Capacitive and charge-redistribution slopes of a substrate ramp

A two-dimensional electron gas lies on a nitride buffer made of three layers. From the channel downwards they are an upper layer of thickness d₁, a carbon-doped middle layer of thickness d₂ and a lower layer of thickness d₃, followed by a silicon substrate. The substrate bias V is measured against the grounded channel. The problems below find the change of electron density per volt of substrate bias, first for an insulating buffer and then for a middle layer that conducts internally.

Conventions and premises

The coordinate z points from the channel (z = 0) to the substrate. The elementary charge q is positive, n is the electron density per area, and all three layers have the permittivity ε. Abbreviations are d = d₁ + d₂ + d₃ and a = d₁ + d₃.

The symbol Δ marks a change from the state at V = 0. Polarisation charges and fixed dopant charges are the same in both states and drop out of every change. The change of potential gradient in layer i is gᵢ = dΔφ/dz, so the change of electric field along z is −gᵢ.

The premises are:
(i) The problem is one-dimensional.
(ii) The channel is a thin sheet at fixed potential and stays populated.
(iii) The electric displacement above the channel does not change.
(iv) The substrate is an equipotential up to its upper face.
(v) Charge that moves within the buffer collects in thin sheets at the two faces of the middle layer.

Problem 1. Channel density for given buffer charges

The upper and lower faces of the middle layer acquire the additional charges s₁ and s₂ per area. Find Δn as a function of V, s₁ and s₂.

Solution. The change of channel charge per area is −qΔn. By premise (iii), Gauss's law at the channel reads −εg₁ = −qΔn, hence

qΔn = εg₁.

Gauss's law at the two faces of the middle layer gives

g₁ − g₂ = s₁/ε,
g₂ − g₃ = s₂/ε.

The potential changes across the layers add up to the bias:

g₁d₁ + g₂d₂ + g₃d₃ = V.

Inserting g₂ = g₁ − s₁/ε and g₃ = g₁ − (s₁ + s₂)/ε yields

g₁d − s₁(d₂ + d₃)/ε − s₂d₃/ε = V.

Multiplication by ε/d leads to

qΔn = [εV + s₁(d₂ + d₃) + s₂d₃]/d.

Positive charge in the buffer attracts electrons into the channel. Its weight is its distance from the substrate divided by d, so charge at the upper face counts more than equal charge at the lower face.

Problem 2. The capacitive slope

All three layers insulate, and no charge moves in the buffer during the ramp. Find the slope dn/dV.

Solution. With s₁ = s₂ = 0, the result of Problem 1 becomes qΔn = εV/d. The slope is

S_cap = ε/[q(d₁ + d₂ + d₃)].

This is the capacitance per area of a single plate capacitor of thickness d, divided by q. A negative substrate bias lowers the electron density. The gradient is V/d in each layer, so the middle layer takes the share d₂/d of the bias.

Problem 3. The charge-redistribution slope

The middle layer now conducts internally, while its two neighbours block all current. The ramp is slow enough for the middle layer to reach internal equilibrium at each bias. Find the slope and the charges at the two faces.

Solution. Two conditions replace s₁ = s₂ = 0. Blocking neighbours keep the net charge of the middle layer constant, so s₂ = −s₁. Internal equilibrium removes the change of field inside the layer, so g₂ = 0.

The first Gauss condition then gives s₁ = εg₁, and the second gives g₃ = −s₂/ε = g₁. The voltage condition reduces to g₁(d₁ + d₃) = V. Therefore

S_red = ε/[q(d₁ + d₃)],
s₁ = −s₂ = εV/(d₁ + d₃) = qΔn.

The formula of Problem 1 confirms this. With s₂ = −s₁ its charge terms combine to s₁d₂, and

qΔn = (εV/d)(1 + d₂/a) = (εV/d)(d/a) = εV/a.

The ratio of the slopes is

S_red/S_cap = 1 + d₂/(d₁ + d₃).

The slope rises although the buffer as a whole gains no charge. For V < 0 the upper face becomes negative and the lower face positive. The negative sheet is nearer to the channel and has the greater weight, so this dipole removes further electrons from the channel. In terms of capacitors, the conducting layer drops out of the series connection and leaves the thickness d₁ + d₃.

Problem 4. Why the neighbours must block

The middle layer is in internal equilibrium, but it has gained a net charge Q per area through one of its neighbours. Find Δn. Then find the slope for two limits: (a) a leak through the upper layer holds the middle layer at the channel potential; (b) a leak through the lower layer holds it at the substrate potential. In both limits the upper and lower layers contain no additional space charge.

Solution. Internal equilibrium again means g₂ = 0, while the charges now obey s₁ + s₂ = Q. Adding the two Gauss conditions gives g₃ = g₁ − Q/ε. The voltage condition becomes g₁d₁ + (g₁ − Q/ε)d₃ = V, and

qΔn = (εV + Qd₃)/(d₁ + d₃).

Differentiation with respect to the bias gives

dn/dV = S_red + [d₃/(q(d₁ + d₃))] dQ/dV.

A constant Q shifts the line n(V) and leaves its slope at S_red. A charge that varies during the ramp changes the slope.

(a) The middle layer stays at the channel potential, so g₁d₁ = 0 and Δn = 0. The slope vanishes. The required charge is Q = −εV/d₃.

(b) The middle layer follows the substrate, so g₁d₁ = V. The slope is ε/(qd₁), and the required charge is Q = εV/d₁.

The slope S_red therefore belongs to a middle layer whose net charge stays constant. A leak towards the channel lowers the slope, and a leak towards the substrate raises it.

Problem 5. The passage from one slope to the other

The middle layer has a uniform, constant resistivity ρ, and its neighbours block. At t = 0 the buffer has no additional charge, and a ramp V = rt begins. Find the slope at time t and the mean slope Δn/V over a ramp of duration T.

Solution. The current density along z in the middle layer is −g₂/ρ. It carries charge away from the upper face, so ds₁/dt = g₂/ρ. With s₁ = ε(g₁ − g₂) this becomes

ε(dg₁/dt − dg₂/dt) = g₂/ρ.

Since the net charge is unchanged, g₃ = g₁, and the voltage condition is ag₁ + d₂g₂ = rt. Its derivative is dg₁/dt = (r − d₂ dg₂/dt)/a. Insertion and multiplication by a, with a + d₂ = d, give

εd dg₂/dt = εr − ag₂/ρ.

Division by εd brings this into the form

dg₂/dt = r/d − g₂/τ, where τ = ρε d/(d₁ + d₃).

The solution with g₂(0) = 0 is

g₂ = (rτ/d)[1 − exp(−t/τ)].

Its derivative is (r/d)exp(−t/τ). The slope follows from dn/dV = (ε/q)(dg₁/dt)/r:

dn/dV = S_red [1 − (d₂/d)exp(−t/τ)].

At t = 0 the bracket equals a/d, and the slope is S_cap. For t much longer than τ it tends to S_red. The relaxation time τ exceeds the dielectric relaxation time ρε of the middle layer by the factor d/a, which is the ratio of the two slopes.

The mean slope is the time average of this expression, because V grows linearly in time. With S_red d₂/d = S_red − S_cap it reads

S_mean = S_red − (S_red − S_cap) f,
f = (τ/T)[1 − exp(−T/τ)].

The weight f is the average of exp(−t/τ) over the ramp. It falls from 1 to 0 as T/τ grows from 0 to infinity.

Problem 6. Application to a buffer on silicon

A model nitride buffer on silicon has d₁ = 300 nm, d₂ = 1000 nm and d₃ = 3000 nm. Its assumed relative permittivity is 9 in all layers, and the assumed channel density at V = 0 is 8 × 10¹² cm⁻². The substrate is ramped from 0 to −200 V.

(a) Find both slopes, and the density and relative channel current at the end of the ramp. The current is taken at small drain bias and constant mobility.
(b) Find the potentials and fields in the buffer at the end of the ramp.
(c) The middle layer has an assumed dielectric relaxation time ρε of 10 s. Find the mean slopes for ramp speeds |r| of 1, 10 and 100 V/s.
(d) Compare the slopes with those of the leaking neighbours in Problem 4.

Solution. (a) The total thickness is d = 4300 nm, and the thickness without the middle layer is a = 3300 nm. The slopes are

S_cap = ε/(qd) = 1.16 × 10¹⁰ cm⁻² V⁻¹,
S_red = ε/(qa) = 1.51 × 10¹⁰ cm⁻² V⁻¹.

Their ratio, 1 + d₂/a = 1.30, contains thicknesses alone and does not depend on the assumed permittivity.

Under the stated conditions the channel current is proportional to n, so I/I₀ = 1 + SV/n₀, where I₀ and n₀ are the values at V = 0. At −200 V the model gives:

State of middle layer | Δn (cm⁻²) | I/I₀
insulating | −2.31 × 10¹² | 0.711
conducting internally | −3.01 × 10¹² | 0.623

The channel remains populated in both cases, as premise (ii) requires.

(b) In the insulating buffer the magnitude of the field change is |V|/d = 4.65 × 10⁵ V/cm in every layer. The potential change is −14.0 V at the upper face of the middle layer and −60.5 V at its lower face.

With a conducting middle layer, both faces change by the same potential, Vd₁/a = −18.2 V. The field change inside the layer is zero. In the two neighbours its magnitude rises to |V|/a = 6.06 × 10⁵ V/cm. The upper face carries s₁/q = −3.01 × 10¹² cm⁻² in units of the elementary charge, and the lower face carries the opposite charge.

(c) The relaxation time of the layered structure is τ = ρε d/a = 13.0 s. The duration of each ramp is T = |V|/|r|. Problem 5 then gives:

|r| (V/s) | T (s) | f | S_mean (cm⁻² V⁻¹)
1 | 200 | 0.0652 | 1.48 × 10¹⁰
10 | 20 | 0.511 | 1.33 × 10¹⁰
100 | 2 | 0.927 | 1.18 × 10¹⁰

The slowest ramp lies closest to S_red and the fastest closest to S_cap. The mean slope lies midway between the two when f = 1/2, that is, when T/τ = 1.59. For this ramp range the condition is met at |r| = 9.63 V/s.

The mean slope S_mean is compared with the two limiting slopes S_red and S_cap in the figure, as a function of the ramp speed |r| for the model buffer with ρε = 10 s and a final bias of −200 V. It falls from nearly S_red for slow ramps to nearly S_cap for fast ones, and most of the change lies between 1 and 100 V/s.

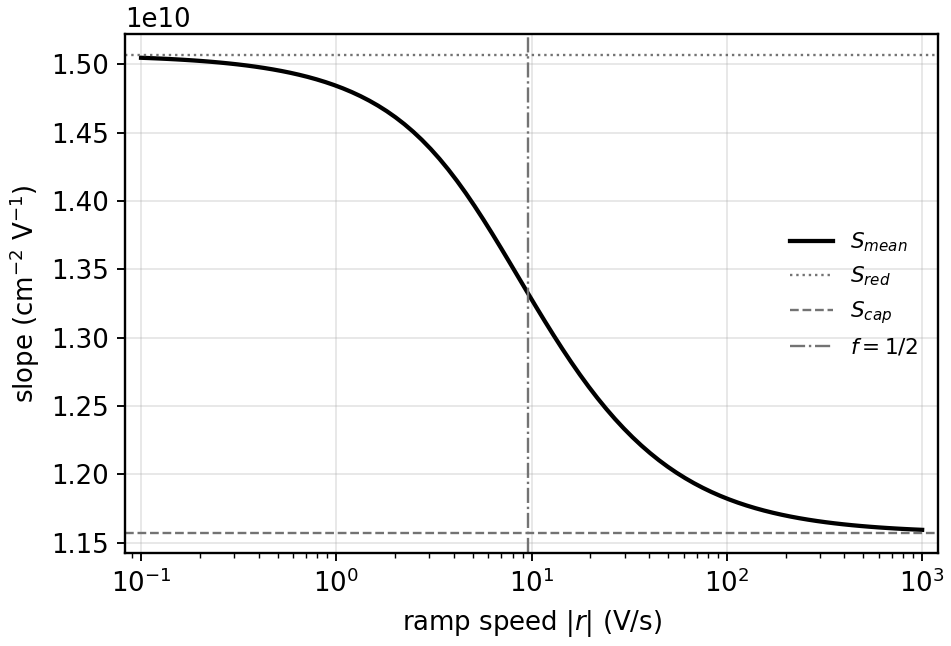

(d) A leak through the upper layer that holds the middle layer at the channel potential gives zero slope. A leak through the lower layer that holds it at the substrate potential gives ε/(qd₁) = 1.66 × 10¹¹ cm⁻² V⁻¹. On this line the density reaches zero at −48.3 V, before the end of the ramp, and premise (ii) ends its validity there.

The four cases are thus ordered as

0 < ε/[q(d₁ + d₂ + d₃)] < ε/[q(d₁ + d₃)] < ε/(qd₁).

For a middle layer of constant net charge, the two limiting slopes also determine its share of the buffer thickness:

d₂/d = 1 − S_cap/S_red = 0.233.

Multiplied by d, this share returns the thickness d₂ = 1000 nm of the layer that conducts internally.